## Axial and radial stress in a wire wrapped by a stressed gate shell

A cylindrical channel of radius $a$ is enclosed by a gate shell that fills $a<r<b$. The shell would take a uniform strain if it were free, and its bond to the core keeps it from taking this strain in full. The task is to find the resulting stress in the core, along the wire and across it.

### Premises and conventions

1. Core and shell are linear elastic and isotropic, and the strains are small. Both have Young's modulus $E>0$ and Poisson ratio $\nu$, with $-1<\nu<1/2$.
2. The shell has a uniform isotropic free strain $e$, the strain it would take if cut loose from the core. Expansion has $e>0$ and shrinkage has $e<0$. The free strain of the core is zero.
3. The interface $r=a$ is perfectly bonded, and the surface $r=b$ carries no traction.
4. The ends are free, so the net axial force on every cross-section vanishes.
5. The cylinder is long compared with $b$. The section considered lies far from the ends, where the fields are axisymmetric, free of torsion and independent of the axial coordinate $z$.

Tensile stress is positive. The area fraction of the shell in the whole cross-section is

$$f=\frac{b^2-a^2}{b^2}=1-\frac{a^2}{b^2},\qquad 0<f<1 .$$

Premises 4 and 5 are connected by Saint-Venant's principle. The solution below has an axial stress that differs between core and shell, whereas a free end face has zero traction at each point. The difference is a load on the end face with zero resultant force and, by axial symmetry, zero moment. Its effect decays away from the end, which leaves the condition of zero net force for the distant section.

### Form of the displacement

Axial equilibrium of the $z$-independent fields reads

$$\frac{1}{r}\frac{d}{dr}\left(r\,\sigma_{rz}\right)=0 ,$$

so $\sigma_{rz}=C/r$ in each region. Traction is continuous at $r=a$, which gives both regions the same $C$, and the free outer surface sets $C=0$. The shear strain therefore vanishes:

$$\frac{\partial u_r}{\partial z}+\frac{\partial u_z}{\partial r}=0 .$$

The hoop strain $u_r/r$ is independent of $z$, hence $u_r=u(r)$ and the first term is zero. Then $u_z$ does not depend on $r$. Since its $z$-derivative is independent of $z$ as well, $u_z=\varepsilon_z z$ up to a rigid translation, with one constant $\varepsilon_z$ for core and shell. The normal strains are

$$\varepsilon_r=u',\qquad \varepsilon_\theta=\frac{u}{r},\qquad \varepsilon_z=\text{const}.$$

### Stress and radial equilibrium

Let $\eta=0$ in the core and $\eta=e$ in the shell. Stress arises from the total strain minus the free strain. With the Lamé constants

$$\lambda=\frac{E\nu}{(1+\nu)(1-2\nu)},\qquad \mu=\frac{E}{2(1+\nu)},\qquad 3\kappa=3\lambda+2\mu=\frac{E}{1-2\nu},$$

where $\kappa$ is the bulk modulus, Hooke's law for $i=r,\theta,z$ is

$$\sigma_i=\lambda\,(D+\varepsilon_z)+2\mu\,\varepsilon_i-3\kappa\eta,\qquad D=u'+\frac{u}{r}.$$

Here $D$ is the fractional change of area in the plane of the cross-section. Radial equilibrium requires

$$\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}=0 .$$

Within one region $\eta$ and $\varepsilon_z$ are constant. Inserting Hooke's law gives

$$\lambda D'+2\mu\left(u''+\frac{u'}{r}-\frac{u}{r^2}\right)=(\lambda+2\mu)\,D'=0,$$

because the bracket equals $D'$. Thus $D$ is a constant $D_c$ in the core and a constant $D_s$ in the shell.

### Matching at the interface

The bond makes $u$ continuous at $r=a$, so $u/r$ is continuous there. The axial strain is common to both regions. A jump of $D$ is therefore a jump of $u'$. Continuity of $\sigma_r$ then requires

$$(\lambda+2\mu)(D_s-D_c)-3\kappa e=0 .$$

Since $\lambda+2\mu=E(1-\nu)/[(1+\nu)(1-2\nu)]$, this becomes

$$D_s-D_c=\frac{3\kappa}{\lambda+2\mu}\,e=\frac{1+\nu}{1-\nu}\,e .$$

The displacement follows from $(ru)'=rD$. In the core, $ru$ vanishes on the axis, so $u=D_c r/2$. In the shell, integration from $a$ with continuous $u$ gives

$$u=\frac{D_c\,r}{2}+\frac{1+\nu}{1-\nu}\,\frac{e}{2}\,\frac{r^2-a^2}{r}.$$

### Radial stress in the core

Replace $u'$ by $D-u/r$ in Hooke's law:

$$\sigma_r=\left[(\lambda+2\mu)D-3\kappa\eta\right]+\lambda\varepsilon_z-2\mu\frac{u}{r}.$$

By the matching condition the square bracket has the same value in both regions. The radial stress therefore varies through $u/r$ alone. In the core $u/r=D_c/2$, so $\sigma_r$ has a uniform value $p$. In the shell, insertion of the displacement gives

$$\sigma_r=p-\mu\,\frac{1+\nu}{1-\nu}\,e\left(1-\frac{a^2}{r^2}\right)
=p-\frac{Ee}{2(1-\nu)}\left(1-\frac{a^2}{r^2}\right).$$

The free surface requires $\sigma_r(b)=0$, and the last bracket equals $f$ at $r=b$. Hence

$$\boxed{\,p=\sigma_r^{\,c}=\frac{E\,e\,f}{2(1-\nu)}\,}$$

The superscript $c$ marks the core, and $s$ will mark the shell. The axial strain has dropped out, so $p$ is the same whatever uniform axial strain the ends impose.

### Hoop stress

Hooke's law gives $\sigma_\theta-\sigma_r=2\mu(u/r-u')=2\mu(2u/r-D)$. In the core $2u/r=D_c$, and the hoop stress equals the radial stress:

$$\sigma_\theta^{\,c}=\sigma_r^{\,c}=p .$$

In the shell

$$\frac{2u}{r}-D_s=-\frac{1+\nu}{1-\nu}\,e\,\frac{a^2}{r^2}.$$

With $1-f=a^2/b^2$ the two shell stresses are

$$\sigma_r^{\,s}=\frac{Ee\,a^2}{2(1-\nu)}\left(\frac{1}{r^2}-\frac{1}{b^2}\right),\qquad
\sigma_\theta^{\,s}=-\frac{Ee\,a^2}{2(1-\nu)}\left(\frac{1}{r^2}+\frac{1}{b^2}\right).$$

A force balance checks them. Cut the cylinder along a plane through its axis. The outer surface of either half is free, so the hoop stress must carry no net force across the cut. On one side of the axis, per unit length,

$$\int_0^a p\,dr+\int_a^b\sigma_\theta^{\,s}\,dr
=\frac{Ee}{2(1-\nu)}\left[fa-a^2\left(\frac{b-a}{b^2}+\frac1a-\frac1b\right)\right]=0,$$

because the second term in the square bracket reduces to $a(1-a^2/b^2)=af$.

### Axial stress in the core

Hooke's law solved for the axial stress reads

$$\sigma_z=E(\varepsilon_z-\eta)+\nu(\sigma_r+\sigma_\theta).$$

The sum of the transverse stresses is uniform in each region:

$$(\sigma_r+\sigma_\theta)^c=\frac{Eef}{1-\nu},\qquad
(\sigma_r+\sigma_\theta)^s=-\frac{Ee(1-f)}{1-\nu}.$$

The axial stress is consequently uniform in each region too. Zero net force means

$$(1-f)\,\sigma_z^{\,c}+f\,\sigma_z^{\,s}=0 .$$

The Poisson terms cancel in this average, since $(1-f)f-f(1-f)=0$. What remains is

$$E(\varepsilon_z-fe)=0\quad\Longrightarrow\quad \varepsilon_z=fe .$$

The wire takes the area average of the free strains. Substitution into the core gives

$$\sigma_z^{\,c}=Eef+\frac{\nu Eef}{1-\nu},$$

that is,

$$\boxed{\,\sigma_z^{\,c}=\frac{E\,e\,f}{1-\nu}=2\,\sigma_r^{\,c}\,}$$

The same substitution in the shell gives

$$\sigma_z^{\,s}=-\frac{Ee(1-f)}{1-\nu}.$$

### Consequences

**Sign.** A shrinking shell, $e<0$, puts the core in compression along all three directions. An expanding shell puts it in tension along all three.

**Geometry.** The two radii enter the core stress through $f$. For a shell of thickness $t=b-a$,

$$f=1-\frac{1}{(1+t/a)^2},$$

so scaling $a$ and $t$ by a common factor leaves the core stress unchanged. As $t/a$ grows, $f$ tends to 1 and the axial core stress tends to $Ee/(1-\nu)$.

**Strain.** The axial core strain is $fe$. The transverse core strain is

$$\varepsilon_r^{\,c}=\varepsilon_\theta^{\,c}=\frac{(1-\nu)p-\nu\sigma_z^{\,c}}{E}=\frac{1-3\nu}{2(1-\nu)}\,ef .$$

For $\nu<1/3$ it has the sign of $e$. A shrinking shell then shortens the core and also narrows it.

**Interface.** On crossing from core to shell at $r=a$, the hoop and axial stresses change by the same amount:

$$\sigma_\theta^{\,s}(a)-\sigma_\theta^{\,c}=\sigma_z^{\,s}-\sigma_z^{\,c}=-\frac{Ee}{1-\nu}.$$

This is the equal biaxial stress that cancels a strain $e$ in the two directions tangent to the interface.

**Ends.** Suppose that the ends impose an axial strain $\varepsilon_z$ instead of zero force. The radial stress remains $p$, while $\sigma_z^{\,c}=E\varepsilon_z+2\nu p$. Therefore

$$\frac{\sigma_z^{\,c}}{\sigma_r^{\,c}}=2\nu+2(1-\nu)\frac{\varepsilon_z}{ef}.$$

Free ends have $\varepsilon_z=ef$ and give the ratio 2. Clamped ends have $\varepsilon_z=0$ and give $2\nu$.

### Core and shell with different constants

Now let the core have $\lambda_c,\mu_c$ and the shell $\lambda_s,\mu_s,\kappa_s$, with all other premises kept. The area change $D$ is again constant in each region, so the displacement has the form

$$u=Ar\quad(r<a),\qquad u=Pr+q\,\frac{a^2}{r}\quad(a<r<b),\qquad \varepsilon_z=w .$$

The term in $q$ contributes nothing to $D$. Hooke's law gives the shell stresses

$$\sigma_r^{\,s}=2(\lambda_s+\mu_s)P-2\mu_s q\frac{a^2}{r^2}+\lambda_s w-3\kappa_se,$$

$$\sigma_z^{\,s}=2\lambda_sP+(\lambda_s+2\mu_s)w-3\kappa_se .$$

Continuity of $u$, continuity of $\sigma_r$, the free outer surface and zero axial force supply four linear equations:

$$A-P-q=0,$$

$$2(\lambda_c+\mu_c)A-2(\lambda_s+\mu_s)P+2\mu_sq+(\lambda_c-\lambda_s)w=-3\kappa_se,$$

$$2(\lambda_s+\mu_s)P-2\mu_s(1-f)q+\lambda_sw=3\kappa_se,$$

$$2(1-f)\lambda_cA+2f\lambda_sP+\left[(1-f)(\lambda_c+2\mu_c)+f(\lambda_s+2\mu_s)\right]w=3f\kappa_se .$$

For positive bulk and shear moduli the solution is unique. The difference of two solutions would solve the system with $e=0$, a state free of external load and hence of zero elastic energy. All its strains vanish, and with them $A$, $P$, $q$ and $w$. The core stresses are

$$\sigma_r^{\,c}=2(\lambda_c+\mu_c)A+\lambda_cw,\qquad
\sigma_z^{\,c}=2\lambda_cA+(\lambda_c+2\mu_c)w .$$

### Numerical illustration: Si wire with a shrinking TiN shell

Take a Si core of radius 4 nm bonded directly to a TiN shell of thickness 3 nm. The shell fraction is $f=$ 0.673. The shell has an assumed free shrinkage of 0.5%, so $e=-$0.5%.

The model replaces each cubic crystal by an isotropic solid whose stiffness is the average over all orientations at uniform strain (Voigt average):

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)},\qquad \lambda=\kappa-\frac{2\mu}{3}.$$

| Solid | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) | $E$ (GPa) | $\nu$ |
|---|---|---|---|---|---|
| Si | 165.64 | 63.94 | 79.51 | 166 | 0.218 |
| TiN | 625 | 165 | 163 | 475 | 0.251 |

The $C_{ij}$ are compiled values (Si: Oses 2018; TiN: X. Wang et al. 2016).

First give the shell the constants of the core. The boxed formulas then apply with the $E$ and $\nu$ of the Si row. Next give the shell the constants of the TiN row and solve the four equations. The core responds as follows.

| Core quantity | Shell with Si constants | Shell with TiN constants |
|---|---|---|
| Axial strain (%) | −0.337 | −0.432 |
| Axial stress (GPa) | −0.713 | −1.02 |
| Radial stress (GPa) | −0.357 | −0.703 |
| Axial/radial stress | 2 | 1.45 |

Both models put the core in compression along all directions. The stiffer TiN shell raises the magnitude of both stresses. It multiplies the radial stress by 1.97 and the axial stress by 1.43, which brings their ratio below the value 2 of equal constants.

Both core stresses grow in magnitude as the shell thickens, steeply at first and then more slowly. The curves show them against $t$ for the two sets of shell constants, with the core radius held at 4 nm and the free shrinkage at 0.5%; the vertical line marks the thickness used in the table. At each nonzero thickness shown, the TiN constants give the larger magnitude of both the axial and the radial stress.

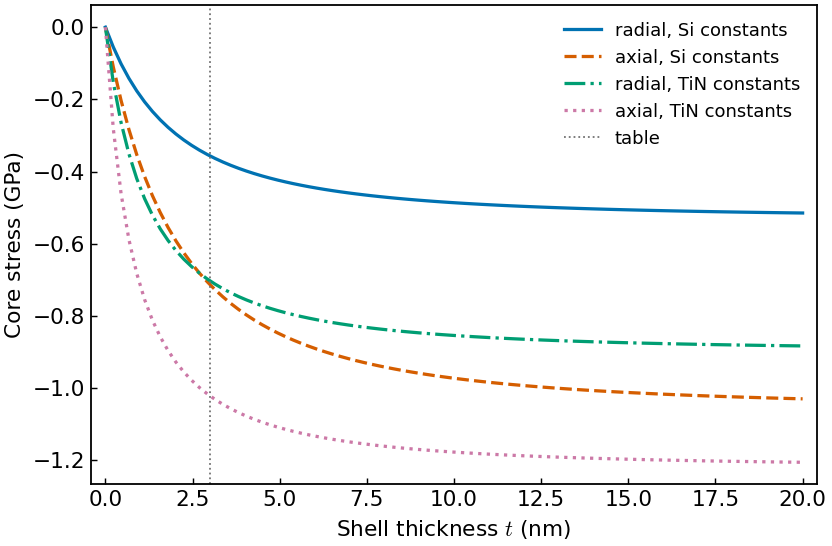

